\section*{Charge and spin intersubband modes of an AlAs well in adiabatic LDA}

\subsection*{Question}

I am modelling a doped AlAs quantum well with heavy electrons. All electrons sit in the lowest subband, and the Kohn--Sham spacing to the second subband is $E_{21}$. In the adiabatic local density approximation I want the energies of the two collective intersubband modes at zero in-plane wavevector: the charge-density excitation (CDE), in which both spins move together, and the spin-density excitation (SDE), in which they move oppositely.

I expect a Hartree term $\alpha$ that raises the charge mode and an exchange-correlation term $\beta$, the exciton-like shift, that lowers it. How do the factors and signs follow? What replaces $\beta$ in the spin mode? When does the difference of the squared energies reduce to $\alpha E_{21}^2$? I would like two separate derivations, so that I can check one against the other.

\subsection*{Answer}

\textbf{Conventions.} SI units are used, the electron charge is $-e$, and every potential $V$ is the potential energy of an electron. The growth axis is $z$. The orbitals $\psi_1,\psi_2$ are real, orthonormal bound states of the ground-state Kohn--Sham Hamiltonian $h$, with energies $E_1<E_2$ and $E_{21}=E_2-E_1$. The areal density is $n_s$, half in each spin, so the ground-state density is $n_0(z)=n_s\psi_1^2$. A uniform, frequency-independent dielectric constant $\kappa$ screens the Coulomb interaction.

Both derivations keep two subbands of equal in-plane mass, one occupied valley and no spin-orbit coupling. Define
\begin{equation}
g=\psi_1\psi_2,\qquad P(z)=\int_{-\infty}^{z}g\,dz',\qquad S=\int P^2\,dz .
\label{defs}
\end{equation}
Orthogonality makes $P$ vanish at both ends.

Let $n=n_\uparrow+n_\downarrow$ and $m=n_\uparrow-n_\downarrow$, and let $\epsilon_{xc}(n,m)$ be the exchange-correlation energy per volume. It is even in $m$. The charge and spin kernels are
\begin{equation}
f_c=\frac{\partial^2\epsilon_{xc}}{\partial n^2}=\frac{dV_{xc}}{dn},\qquad
f_s=\frac{\partial^2\epsilon_{xc}}{\partial m^2},
\label{kernels}
\end{equation}
both taken at $n=n_0(z)$, $m=0$.

\textbf{Result.} With
\begin{equation}
\alpha=\frac{2n_se^2S}{\kappa\varepsilon_0E_{21}},\quad
\beta=-\frac{2n_s}{E_{21}}\int\psi_1^2\psi_2^2f_c\,dz,\quad
\beta_s=-\frac{2n_s}{E_{21}}\int\psi_1^2\psi_2^2f_s\,dz,
\label{abb}
\end{equation}
the mode energies are
\begin{equation}
E_{\rm CDE}^2=E_{21}^2(1+\alpha-\beta),\qquad
E_{\rm SDE}^2=E_{21}^2(1-\beta_s),
\label{result}
\end{equation}
provided the right-hand sides are positive. Hence
\begin{equation}
E_{\rm CDE}^2-E_{\rm SDE}^2=(\alpha-\beta+\beta_s)E_{21}^2 .
\label{diff}
\end{equation}
In exchange-only LDA $\beta_s=\beta>0$, and the difference is $\alpha E_{21}^2$.

\subsection*{Derivation 1: self-consistent linear response}

\textbf{Step 1: response of one spin.} Let electrons of spin $\sigma$ feel a weak total perturbation $\delta V_\sigma(z)\cos\omega t$ with matrix element $v_\sigma=\int g\,\delta V_\sigma\,dz$. Write each orbital as $e^{-iE_1t/\hbar}(\psi_1+c_\sigma\psi_2)$. The diagonal element of the perturbation changes a phase and leaves the first-order density alone. The amplitude obeys
\begin{equation}
i\hbar\dot c_\sigma=E_{21}c_\sigma+v_\sigma\cos\omega t .
\end{equation}
The driven solution is $c_\sigma=a\,e^{-i\omega t}+b\,e^{i\omega t}$ with
\begin{equation}
a=\frac{v_\sigma}{2(\hbar\omega-E_{21})},\qquad b=-\frac{v_\sigma}{2(\hbar\omega+E_{21})}.
\end{equation}
The density change of $n_s/2$ electrons per area is $(n_s/2)\,2g\,{\rm Re}\,c_\sigma$. Since ${\rm Re}\,c_\sigma=(a+b)\cos\omega t$, its amplitude is
\begin{equation}
\delta n_\sigma(z)=\frac{n_s}{2}\,\frac{2E_{21}}{(\hbar\omega)^2-E_{21}^2}\,v_\sigma\,g(z).
\label{chi}
\end{equation}

\textbf{Step 2: charge mode.} Apply the same external potential to both spins. Then $v_\uparrow=v_\downarrow=v$, and the total density change is $\delta n=Dg$ with
\begin{equation}
D=\frac{2n_sE_{21}}{(\hbar\omega)^2-E_{21}^2}\,v .
\label{D}
\end{equation}
The induced Hartree potential satisfies $V_H''=-e^2Dg/(\kappa\varepsilon_0)$. With no induced field outside the well, one integration gives $V_H'=-e^2DP/(\kappa\varepsilon_0)$. Because $g=P'$, integration by parts gives
\begin{equation}
\int gV_H\,dz=-\int PV_H'\,dz=\frac{e^2S}{\kappa\varepsilon_0}\,D .
\end{equation}
The induced exchange-correlation potential is $f_c\,Dg$, with matrix element $D\int g^2f_c\,dz$. Adding the external element $v_{\rm ext}$ gives
\begin{equation}
v=v_{\rm ext}+W_cD,\qquad W_c=\frac{e^2S}{\kappa\varepsilon_0}+\int g^2f_c\,dz .
\label{Wc}
\end{equation}
Eliminating $v$ between (\ref{D}) and (\ref{Wc}) yields
\begin{equation}
D=\frac{2n_sE_{21}\,v_{\rm ext}}{(\hbar\omega)^2-E_{21}^2-2n_sE_{21}W_c}.
\end{equation}
The response diverges at $(\hbar\omega)^2=E_{21}^2+2n_sE_{21}W_c$. By (\ref{abb}), $2n_sW_c/E_{21}=\alpha-\beta$, which is the charge result in (\ref{result}).

\textbf{Step 3: spin mode.} Now apply external potentials of opposite sign to the two spins. Then $v_\downarrow=-v_\uparrow$, so $\delta n=0$ and $\delta m=Mg$, where $M$ is related to $v_\uparrow$ as $D$ is to $v$ in (\ref{D}). Poisson's equation has no source, so there is no Hartree term. The exchange-correlation potentials are $\partial\epsilon_{xc}/\partial n\pm\partial\epsilon_{xc}/\partial m$ for up and down spin, and their changes are $\pm f_s\,Mg$. The elimination proceeds as before with
\begin{equation}
W_s=\int g^2f_s\,dz
\label{Ws}
\end{equation}
in place of $W_c$. The divergence lies at $(\hbar\omega)^2=E_{21}^2+2n_sE_{21}W_s=E_{21}^2(1-\beta_s)$.

\textbf{Step 4: exchange only.} Exchange acts between equal spins, so the potential of the up electrons depends on $n_\uparrow$ alone. It must agree with the unpolarised value $V_x(n)$ when $n_\uparrow=n/2$, hence $V_{x\uparrow}=V_x(2n_\uparrow)$. Its change is $2V_x'(n)\,\delta n_\uparrow$. In the charge mode $\delta n_\uparrow=\delta n/2$, and the change is $V_x'\delta n$. In the spin mode $\delta n_\uparrow=\delta m/2$, and the change is $V_x'\delta m$. Thus $f_s=f_c=V_x'$ and $\beta_s=\beta$. For the uniform electron gas in an isotropic parabolic band,
\begin{equation}
V_x=-A\,n^{1/3},\qquad A=\frac{e^2}{4\pi\kappa\varepsilon_0}\left(\frac{3}{\pi}\right)^{1/3},
\label{Vx}
\end{equation}
so $V_x'<0$ and $\beta>0$. The potential drops where the density rises, and this lowers both modes.

\subsection*{Derivation 2: small oscillations of the energy functional}

This route has no external probe and no response function. It treats the intersubband amplitudes as mechanical coordinates.

\textbf{Step 1: coordinates.} Give all electrons of spin $\sigma$ the normalised $z$-orbital
\begin{equation}
\varphi_\sigma=\sqrt{1-u_\sigma^2-w_\sigma^2}\;\psi_1+(u_\sigma+iw_\sigma)\psi_2 ,
\label{ansatz}
\end{equation}
with real $u_\sigma(t)$, $w_\sigma(t)$. The time-dependent Kohn--Sham equations with an adiabatic functional make the action stationary whose Lagrangian per area is
\begin{equation}
\mathcal L=\sum_\sigma\frac{n_s}{2}\langle\varphi_\sigma|i\hbar\partial_t|\varphi_\sigma\rangle-\mathcal E[n_\uparrow,n_\downarrow],
\end{equation}
where $\mathcal E$ is the energy per area, evaluated on the orbitals (\ref{ansatz}). Normalisation cancels the imaginary part of the first term and leaves
\begin{equation}
\langle\varphi_\sigma|i\hbar\partial_t|\varphi_\sigma\rangle=\hbar(w_\sigma\dot u_\sigma-u_\sigma\dot w_\sigma).
\label{berry}
\end{equation}

\textbf{Step 2: energy to second order.} Expand the Hartree and exchange-correlation energies about the ground-state density. Their terms linear in the density change combine with the kinetic and confinement energies into the expectation value of $h$, which is
\begin{equation}
\langle\varphi_\sigma|h|\varphi_\sigma\rangle=E_1+E_{21}(u_\sigma^2+w_\sigma^2).
\end{equation}
What remains at second order is an interaction energy $U$, quadratic in the first-order densities $\delta n_\sigma=n_su_\sigma g$. With the half-sum $u_c=(u_\uparrow+u_\downarrow)/2$ and the half-difference $u_s=(u_\uparrow-u_\downarrow)/2$,
\begin{equation}
\delta n=2n_su_c\,g,\qquad \delta m=2n_su_s\,g .
\label{dens}
\end{equation}

The Hartree part of $U$ is the energy of the induced electric field $F$. Gauss's law gives $F=-2n_su_c\,eP/(\kappa\varepsilon_0)$, so
\begin{equation}
\frac{\kappa\varepsilon_0}{2}\int F^2dz=2n_s^2u_c^2\,\frac{e^2S}{\kappa\varepsilon_0}.
\label{field}
\end{equation}
It is positive and contains no $u_s$. The exchange-correlation part is
\begin{equation}
\frac12\int\left(f_c\,\delta n^2+f_s\,\delta m^2\right)dz
=2n_s^2\left(u_c^2\int g^2f_c\,dz+u_s^2\int g^2f_s\,dz\right).
\label{xcen}
\end{equation}
A mixed term $\delta n\,\delta m$ is absent because $\epsilon_{xc}$ is even in $m$. Together $U=2n_s^2(W_cu_c^2+W_su_s^2)$, where $W_c$ and $W_s$ denote the combinations in (\ref{Wc}) and (\ref{Ws}).

\textbf{Step 3: two oscillators.} Define $w_c$ and $w_s$ in the same way as $u_c$ and $u_s$. Apart from a constant, the Lagrangian separates:
\begin{equation}
\mathcal L=\sum_{j=c,s}\left\{n_s\hbar(w_j\dot u_j-u_j\dot w_j)-n_sE_{21}(u_j^2+w_j^2)-2n_s^2W_ju_j^2\right\}.
\end{equation}
The Euler--Lagrange equations are
\begin{equation}
\hbar\dot u_j=E_{21}w_j,\qquad \hbar\dot w_j=-(E_{21}+2n_sW_j)u_j .
\label{eom}
\end{equation}
Eliminating $w_j$ gives
\begin{equation}
\hbar^2\ddot u_j=-E_{21}(E_{21}+2n_sW_j)\,u_j .
\end{equation}
These are harmonic oscillators with squared energies $E_{21}^2+2n_sE_{21}W_j$. Inserting $2n_sW_c=(\alpha-\beta)E_{21}$ and $2n_sW_s=-\beta_sE_{21}$ reproduces (\ref{result}).

\textbf{Step 4: exchange only.} The spin-scaling relation for the exchange energy, $E_x[n_\uparrow,n_\downarrow]=\frac12E_x[2n_\uparrow]+\frac12E_x[2n_\downarrow]$, turns the unpolarised energy density $-\frac34An^{4/3}$ into
\begin{equation}
\epsilon_x(n,m)=-\frac{3A}{8}\left[(n+m)^{4/3}+(n-m)^{4/3}\right].
\end{equation}
Differentiating twice and then setting $m=0$ gives
\begin{equation}
\frac{\partial^2\epsilon_x}{\partial n^2}=\frac{\partial^2\epsilon_x}{\partial m^2}=-\frac{A}{3}\,n^{-2/3}.
\label{curv}
\end{equation}
The two curvatures agree and are negative, so $\beta_s=\beta>0$. The field energy (\ref{field}) is then the one difference between the oscillators, and $E_{\rm CDE}^2-E_{\rm SDE}^2=\alpha E_{21}^2$.

\subsection*{Numbers for a model AlAs well}

Take the compiled static dielectric constant of AlAs, $\kappa=$ 10.06 (300 K, Ioffe Institute), as the model's $\kappa$. The other parameters are assumed: an isotropic electron mass of 0.8 $m_e$, a well width $L=$ 8 nm and a density $n_s=$ 10¹² cm$^{-2}$. The electrons are at zero temperature. The self-consistent Kohn--Sham potential is also assumed, flat between impenetrable walls, so that the orbitals are sines and
\begin{equation}
E_{21}=\frac{3\pi^2\hbar^2}{2m^*L^2},\qquad S=\frac{5L}{9\pi^2},
\end{equation}
where $m^*$ is the electron mass. Inserting (\ref{curv}) into (\ref{abb}) gives
\begin{equation}
\beta=\frac{2^{7/3}AJ}{3E_{21}}\left(\frac{n_s}{L}\right)^{1/3},\qquad
J=\int_0^1\sin^{2/3}(\pi x)\,\sin^2(2\pi x)\,dx=\frac{6\,\Gamma(11/6)}{7\sqrt\pi\,\Gamma(7/3)} .
\label{betamodel}
\end{equation}

The spacing is $E_{21}=$ 22.0 meV. The Fermi energy above the subband bottom, $\pi\hbar^2n_s/m^*=$ 2.99 meV, is smaller, so the second subband is empty as required. The exchange-only model then gives:

\begin{center}
\begin{tabular}{ll}
Hartree term $\alpha$ & 0.735 \\
Exciton-like term $\beta=\beta_s$ & 0.442 \\
Charge mode with $\beta$ left out & 29.0 meV \\
Charge mode $E_{\rm CDE}$ & 25.1 meV \\
Spin mode $E_{\rm SDE}$ & 16.5 meV
\end{tabular}
\end{center}

The charge mode lies above $E_{21}$ because $\alpha>\beta$, and the spin mode lies below it.

\textbf{Density.} With the orbitals held fixed, $\alpha\propto n_s$ and $\beta\propto n_s^{1/3}$. The two terms cancel at $n_s=$ 4.67 × 10¹¹ cm$^{-2}$, where $E_{\rm CDE}=E_{21}$. Below that density the exciton-like term wins and the charge mode lies under the single-particle spacing.

The charge and spin modes are compared with the single-particle spacing $E_{21}$ in the figure, which plots the exchange-only energies against $n_s$ for fixed orbitals, with $L=$ 8 nm, an electron mass of 0.8 $m_e$ and $\kappa=$ 10.06. As the density grows, the charge mode first dips below $E_{21}$, then turns and crosses it where $\alpha=\beta$. The spin mode has no Hartree term to raise it and falls steadily over the whole range shown.

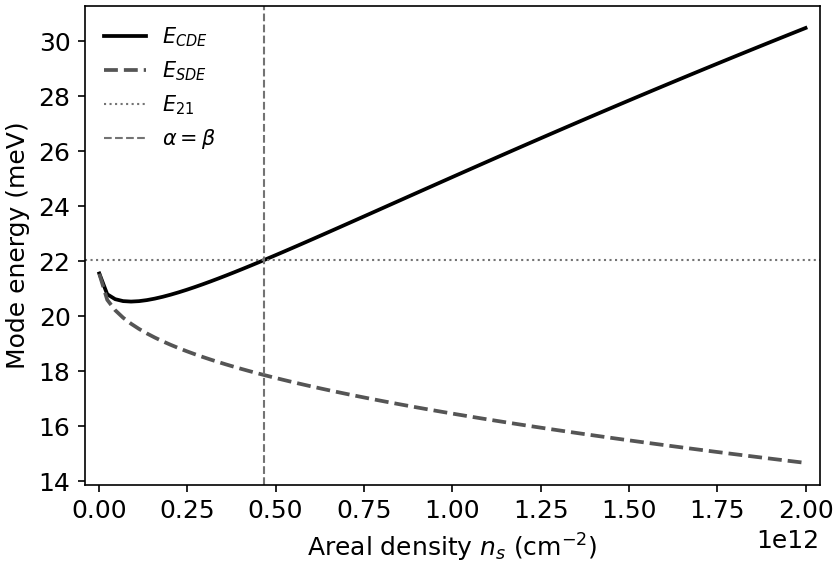

\textbf{Heavy electrons.} At fixed width and density $E_{21}\propto1/m^*$, so $\alpha$ and $\beta$ both grow in proportion to the mass. Their ratio does not change, and the cancellation density is independent of the mass. The spin mode does depend on it: $\beta$ reaches 1 at a mass of 1.81 $m_e$, where the model's $E_{\rm SDE}$ falls to zero.

\subsection*{What each route assumes}

\textbf{Both routes} assume the adiabatic local kernel, a spin-unpolarised ground state with the lowest subband alone occupied, two parallel subbands, zero in-plane wavevector, a constant $\kappa$ and small amplitudes. The equality $\beta_s=\beta$ needs the further premise that correlation is dropped. With correlation kept, (\ref{diff}) applies with its two separate kernels.

\textbf{Derivation 1} assumes a weak harmonic probe with a nonzero matrix element between the subbands, and identifies a mode with a divergence of the driven response. It uses the induced potentials and their derivatives with respect to density; the total energy does not enter. That electrons of one spin share a common amplitude follows from the equation of motion, since they feel the same $v_\sigma$ and have the same $E_{21}$.

\textbf{Derivation 2} assumes that the potentials are derivatives of one energy functional, that the ground state makes this functional stationary, and that all electrons of one spin share the orbital (\ref{ansatz}). In return it supplies a stability condition. The second-order energy of mode $j$ is
\begin{equation}
n_s\left[(E_{21}+2n_sW_j)u_j^2+E_{21}w_j^2\right],
\end{equation}
which is positive for every displacement if $E_{21}+2n_sW_j>0$. For the spin mode this reads $\beta_s<1$. At $\beta_s=1$ the restoring energy against an intersubband spin polarisation vanishes, and so does $E_{\rm SDE}$.